# Electron density set by negative-U donors: solution key

## Question

An n-type crystal of Al$_x$Ga$_{1-x}$As, with $x$ = 0.3, contains Si donors. In the model used here these donors are assumed to be DX-type centres: the stable charge states are $D^+$ and $D^-$, and the transition level $(+/-)$ lies at a depth $E$ below the conduction-band edge. Acceptors compensate a fraction $K$ of the donors.

**(a)** Find the electron density $n$ at low temperature and show that, at fixed $K$, it does not depend on the donor density $N$.

**(b)** Replace the DX-type donor by a model double donor with stable states $D^0$ and $D^{2+}$, a $(0/2+)$ level at depth $E$, and no acceptors. Find $n$ at low temperature and its activation energy.

**(c)** Derive both laws first from the free energy of a closed crystal, then from the grand partition function of a donor. State what each route assumes.

**(d)** Evaluate the laws for a set of model parameters and compare them with a numerical solution of the neutrality condition.

## Conventions and common premises

Energies are measured from the conduction-band edge, so the Fermi level $\mu$ is negative when it lies in the gap. All densities are per unit volume, and $k$ is Boltzmann's constant. Each acceptor carries charge $-1$ in units of the elementary charge, its density is $N_A$, and $K=N_A/N$ with $0\le K<1$. Holes are left out.

The band is parabolic and isotropic with effective mass $m^*$. Its density of states, including spin, is

$$D(\varepsilon)=\frac{1}{2\pi^2}\left(\frac{2m^*}{\hbar^2}\right)^{3/2}\sqrt{\varepsilon},$$

and its effective density of states is

$$N_c=\int_0^\infty D(\varepsilon)\,e^{-\varepsilon/kT}d\varepsilon=2\left(\frac{m^*kT}{2\pi\hbar^2}\right)^{3/2}.$$

Call a donor *empty* when it is in its most positive state, and let $z$ be the charge number of that state: $z=1$ for the DX-type donor and $z=2$ for the double donor. Two captured electrons turn $D^+$ into $D^-$, or $D^{2+}$ into $D^0$. In both cases the donor then *holds a pair*.

The depth $E$ fixes the energy of the pair. The formation energy of charge state $q$ has the form $A_q+q\mu$. Equality for the two stable states at $\mu=-E$ gives

$$A_- -A_+=-2E,\qquad A_0-A_{2+}=-2E .$$

A donor holding a pair therefore lies $2E$ below an empty donor with two electrons at the band edge. The depth $E$ is an energy per electron, while ionisation releases two electrons at a cost of $2E$.

Let $g$ be the number of degenerate states of a donor holding a pair, divided by that number for an empty donor. It is convenient to define

$$S=\frac{N_c}{\sqrt g}\,e^{-E/kT}.$$

The quantities $E$, $g$ and $m^*$ are taken as independent of temperature.

## First derivation: free energy of a closed crystal

**Step 1. Count the electrons.** Let $p$ be the density of donors holding a pair. If all donors were empty, neutrality would require $zN-N_A$ band electrons per volume. Each pair removes two of them:

$$n=zN-N_A-2p,\qquad \frac{dn}{dp}=-2. \tag{1}$$

**Step 2. Write the free energy.** In a volume $V$, the pairs can be placed on the donors in

$$W=\binom{NV}{pV}g^{\,pV}$$

ways. Stirling's formula for large numbers gives

$$\frac{\ln W}{V}=N\ln N-p\ln p-(N-p)\ln(N-p)+p\ln g .$$

The band electrons are treated as a dilute gas with partition function $(N_cV)^{nV}/(nV)!$. Stirling's formula turns this into the free energy density $kT\,n[\ln(n/N_c)-1]$. Apart from a constant, the total per volume is

$$f(p)=-2Ep-\frac{kT\ln W}{V}+kT\,n\left[\ln\frac{n}{N_c}-1\right]. \tag{2}$$

**Step 3. Minimise.** With (1), the derivative is

$$\frac{df}{dp}=-2E+kT\ln\frac{p}{g(N-p)}-2kT\ln\frac{n}{N_c}.$$

The second derivative,

$$\frac{d^2f}{dp^2}=kT\left(\frac1p+\frac1{N-p}+\frac4n\right),$$

is positive. The first derivative tends to $-\infty$ as $p\to0$ and to $+\infty$ as $n\to0$, so there is one minimum. Setting the first derivative to zero gives

$$n^2\,\frac{N-p}{p}=S^2. \tag{3}$$

**Step 4(a). DX-type donor.** For $z=1$, equation (1) gives

$$p=\frac{N(1-K)-n}{2},\qquad N-p=\frac{N(1+K)+n}{2}.$$

Insertion in (3) yields

$$n^2=S^2\,\frac{N(1-K)-n}{N(1+K)+n}. \tag{4}$$

The fraction is smaller than $(1-K)/(1+K)$ because $n>0$. Hence $n<S\sqrt{(1-K)/(1+K)}$, and this bound tends to zero as $T\to0$. At fixed $N$ and $K$, $n/N$ then vanishes in (4), leaving

$$\boxed{\,n=\frac{N_c}{\sqrt g}\left(\frac{1-K}{1+K}\right)^{1/2}e^{-E/kT}\,} \tag{5}$$

The donor density cancels because the frozen donors divide into fixed fractions, $(1+K)/2$ positive and $(1-K)/2$ negative. Expanding (4) to first order in $n/N$ gives the correction factor

$$1-\frac{n}{N(1-K^2)},$$

so (5) requires $n\ll N(1-K^2)$.

**Step 4(b). Double donor.** For $z=2$ and $N_A=0$, equation (1) gives $N-p=n/2$ and $p=N-n/2$. Equation (3) becomes

$$n^3=2NS^2\left(1-\frac{n}{2N}\right). \tag{6}$$

The right side is smaller than $2NS^2$, which tends to zero as $T\to0$. The bracket therefore tends to one, and

$$\boxed{\,n^3=\frac{2N N_c^2}{g}\,e^{-2E/kT}\,} \tag{7}$$

The first-order correction factor to $n$ is $1-n/(6N)$. Taking the cube root of (7) shows that $n$ grows as $N^{1/3}$ and contains the factor $e^{-2E/(3kT)}$. The activation energy is $2E/3$, defined as the negative slope of $\ln[n/(N^{1/3}N_c^{2/3})]$ against $1/kT$. For (5), the slope of $\ln(n/N_c)$ gives $E$.

## Second derivation: grand partition function of a donor

Here each donor exchanges electrons with a reservoir at Fermi level $\mu$. The unknown is $\mu$, and the state with one captured electron is kept until its weight has been determined.

**Step 1. Donor weights.** Let $\varepsilon_1$ and $\varepsilon_2=-2E$ be the energies of a donor with one and two captured electrons, relative to the empty donor. The correlation energy is $U=\varepsilon_2-2\varepsilon_1$. For negative $U$ write $U=-\Delta$ with $\Delta>0$. Then

$$\varepsilon_1=-E+\frac{\Delta}{2}.$$

With $g_1$ the degeneracy of the one-electron state relative to the empty state, the grand partition function is $\Xi=1+w_1+w_2$, where

$$w_1=g_1e^{(\mu+E-\Delta/2)/kT},\qquad w_2=g\,e^{2(\mu+E)/kT}. \tag{8}$$

**Step 2. Band electrons.** Fermi–Dirac statistics give

$$n=\int_0^\infty\frac{D(\varepsilon)\,d\varepsilon}{e^{(\varepsilon-\mu)/kT}+1}.$$

For $e^{\mu/kT}\ll1$ the one in the denominator can be dropped, and the integral becomes

$$n=N_c\,e^{\mu/kT}. \tag{9}$$

**Step 3(a). DX-type donor.** The three states carry charges $+1$, $0$ and $-1$. Neutrality per donor reads

$$\frac{1-w_2}{1+w_1+w_2}=K+\frac nN. \tag{10}$$

The left side falls with $\mu$, since the mean number of captured electrons rises with $\mu$, and the right side rises. There is thus one root. In the frozen regime set $n/N\to0$ and, provisionally, $w_1\to0$. The left side is then a hyperbolic tangent:

$$\frac{1-w_2}{1+w_2}=-\tanh\left(\tfrac12\ln w_2\right)=K .$$

With (8), this fixes the Fermi level:

$$\mu=-E-kT\left[\tfrac12\ln g+\operatorname{artanh}K\right]. \tag{11}$$

As $T\to0$ the Fermi level approaches the $(+/-)$ level. Insertion of (11) in (9), with

$$e^{-\operatorname{artanh}K}=\left(\frac{1-K}{1+K}\right)^{1/2},$$

reproduces (5).

The weight of the neutral state at this Fermi level is

$$w_1=\frac{g_1}{\sqrt g}\left(\frac{1-K}{1+K}\right)^{1/2}e^{-\Delta/2kT}. \tag{12}$$

It vanishes as $T\to0$ for any $\Delta>0$, which confirms the provisional step.

**Step 3(b). Double donor.** The charges are now $+2$, $+1$ and $0$, and neutrality without acceptors reads

$$\frac{2+w_1}{1+w_1+w_2}=\frac nN. \tag{13}$$

Again there is one root. When most donors hold a pair, $w_2\gg1$. If also $w_1\ll1$, the left side becomes $2/w_2$. With (8) and (9),

$$N_c\,e^{\mu/kT}=\frac{2N}{g}\,e^{-2(\mu+E)/kT},$$

and therefore

$$\mu=-\frac{2E}{3}+\frac{kT}{3}\ln\frac{2N}{gN_c}. \tag{14}$$

Cubing (9) and inserting (14) reproduces (7). The Fermi level now approaches a depth $2E/3$, above the $(0/2+)$ level.

The condition on the one-electron state is stricter here, because $D^+$ competes with the few $D^{2+}$ donors. Equations (8) and (14) give

$$w_1=g_1\left(\frac{2N}{gN_c}\right)^{1/3}\exp\left[\frac{E/3-\Delta/2}{kT}\right]. \tag{15}$$

This vanishes as $T\to0$ if $\Delta>2E/3$. The low-temperature law (7) therefore needs a sufficiently negative $U$, whereas (5) needs $\Delta>0$.

## What each route assumes

**Both routes** assume thermal equilibrium between donors and band, donors that do not interact with one another, uniform neutrality, a parabolic band, a nondegenerate electron gas and no holes. Acceptors keep their charge. The laws also require the frozen regime: $n\ll N(1-K^2)$ for (5) and $n\ll 2N$ for (7).

**The free-energy route** fixes the total number of electrons. It assumes a large crystal, so that Stirling's formula and the minimum of $f$ determine the densities. It takes two donor charge states as a premise and uses no Fermi level. The dilute-gas partition function supplies the nondegenerate limit.

**The grand-partition route** assumes a common Fermi level for donors and band, and imposes neutrality on mean charges. It needs neither the count of pair arrangements nor Stirling's formula. It admits the one-electron state and removes it by the conditions $w_1\ll1$ and, for (7), $\Delta>2E/3$. The nondegenerate limit enters through $e^{\mu/kT}\ll1$.

## Numerical evaluation

The following parameters are assumed for the model: $m^*$ = 0.1 electron masses, $E$ = 0.1 eV and $\Delta$ = 0.2 eV for both donors, and $g_1$ = 2. The DX-type donor has an assumed $g$ = 4, representing equivalent distorted configurations of the pair state. The double donor has an assumed $g$ = 1.

The DX-type donor density is 10¹⁸ cm$^{-3}$ with $K$ = 0.2. The double donor density is 10¹⁷ cm$^{-3}$. The columns marked "neutrality" solve (10) and (13) with all three charge states and the full Fermi–Dirac integral.

| $T$ (K) | DX-type, law (5) (cm$^{-3}$) | DX-type, neutrality (cm$^{-3}$) | Double donor, law (7) (cm$^{-3}$) | Double donor, neutrality (cm$^{-3}$) |
|---|---|---|---|---|
| 100 | 5.69 × 10¹¹ | 5.69 × 10¹¹ | 7.30 × 10¹³ | 7.30 × 10¹³ |
| 80 | 2.24 × 10¹⁰ | 2.24 × 10¹⁰ | 8.44 × 10¹² | 8.44 × 10¹² |

**Density test.** Lowering the DX-type donor density to 10¹⁷ cm$^{-3}$ at the same $K$ and 100 K gives 5.69 × 10¹¹ cm$^{-3}$ from (10). The tenfold change of $N$ leaves $n$ unchanged to a relative difference of 5 × 10⁻⁶.

With rising donor density, the electron density from the DX-type donors levels off at law (5), while that from the double donors keeps growing and joins law (7). At low $N$ both neutrality solutions fall below their laws, because $n$ is no longer small compared with the donor density. The figure plots $n$ from (10) and (13) against $N$ at 100 K, with $K$ = 0.2 for the DX-type donor, no acceptors for the double donor, and the other model parameters unchanged.

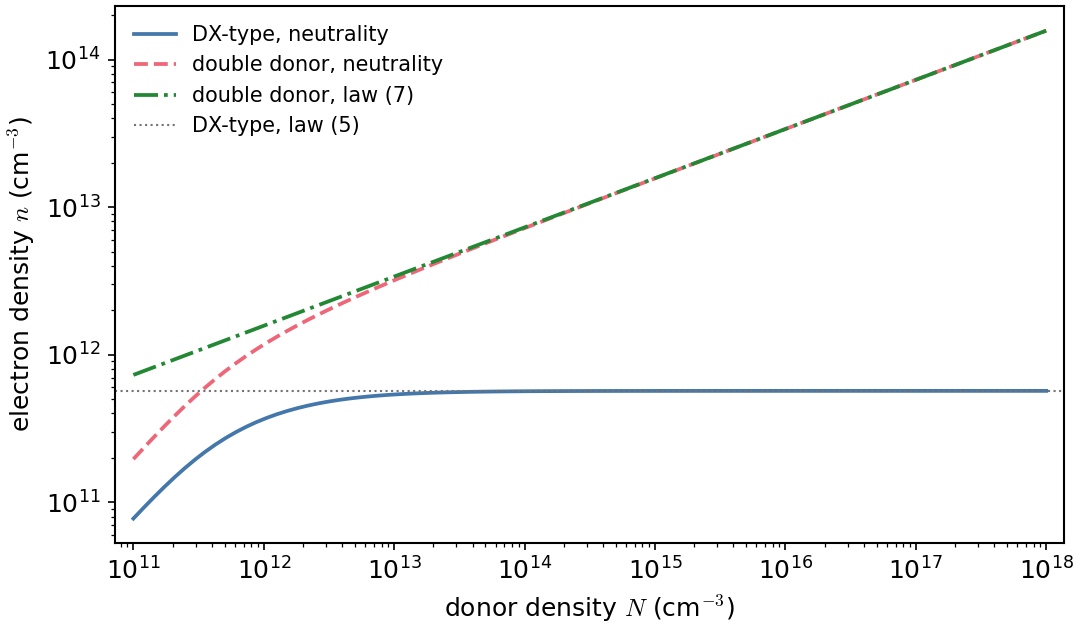

**Activation energies.** The two neutrality solutions for the DX-type donor give a slope of 100 meV for $\ln(n/N_c)$, compared with $E$ = 100 meV. Those for the double donor give 66.7 meV for $\ln(n/N_c^{2/3})$ at fixed $N$, with densities expressed in fixed units, compared with $2E/3$ = 66.7 meV.

**One-electron states.** At 100 K, $w_1$ is 7.5 × 10⁻⁶ for the DX-type donor and 9.6 × 10⁻⁴ for the double donor. Both are small compared with one, and the assumed $\Delta$ exceeds $2E/3$. The premises of (5) and (7) are thus met in this model.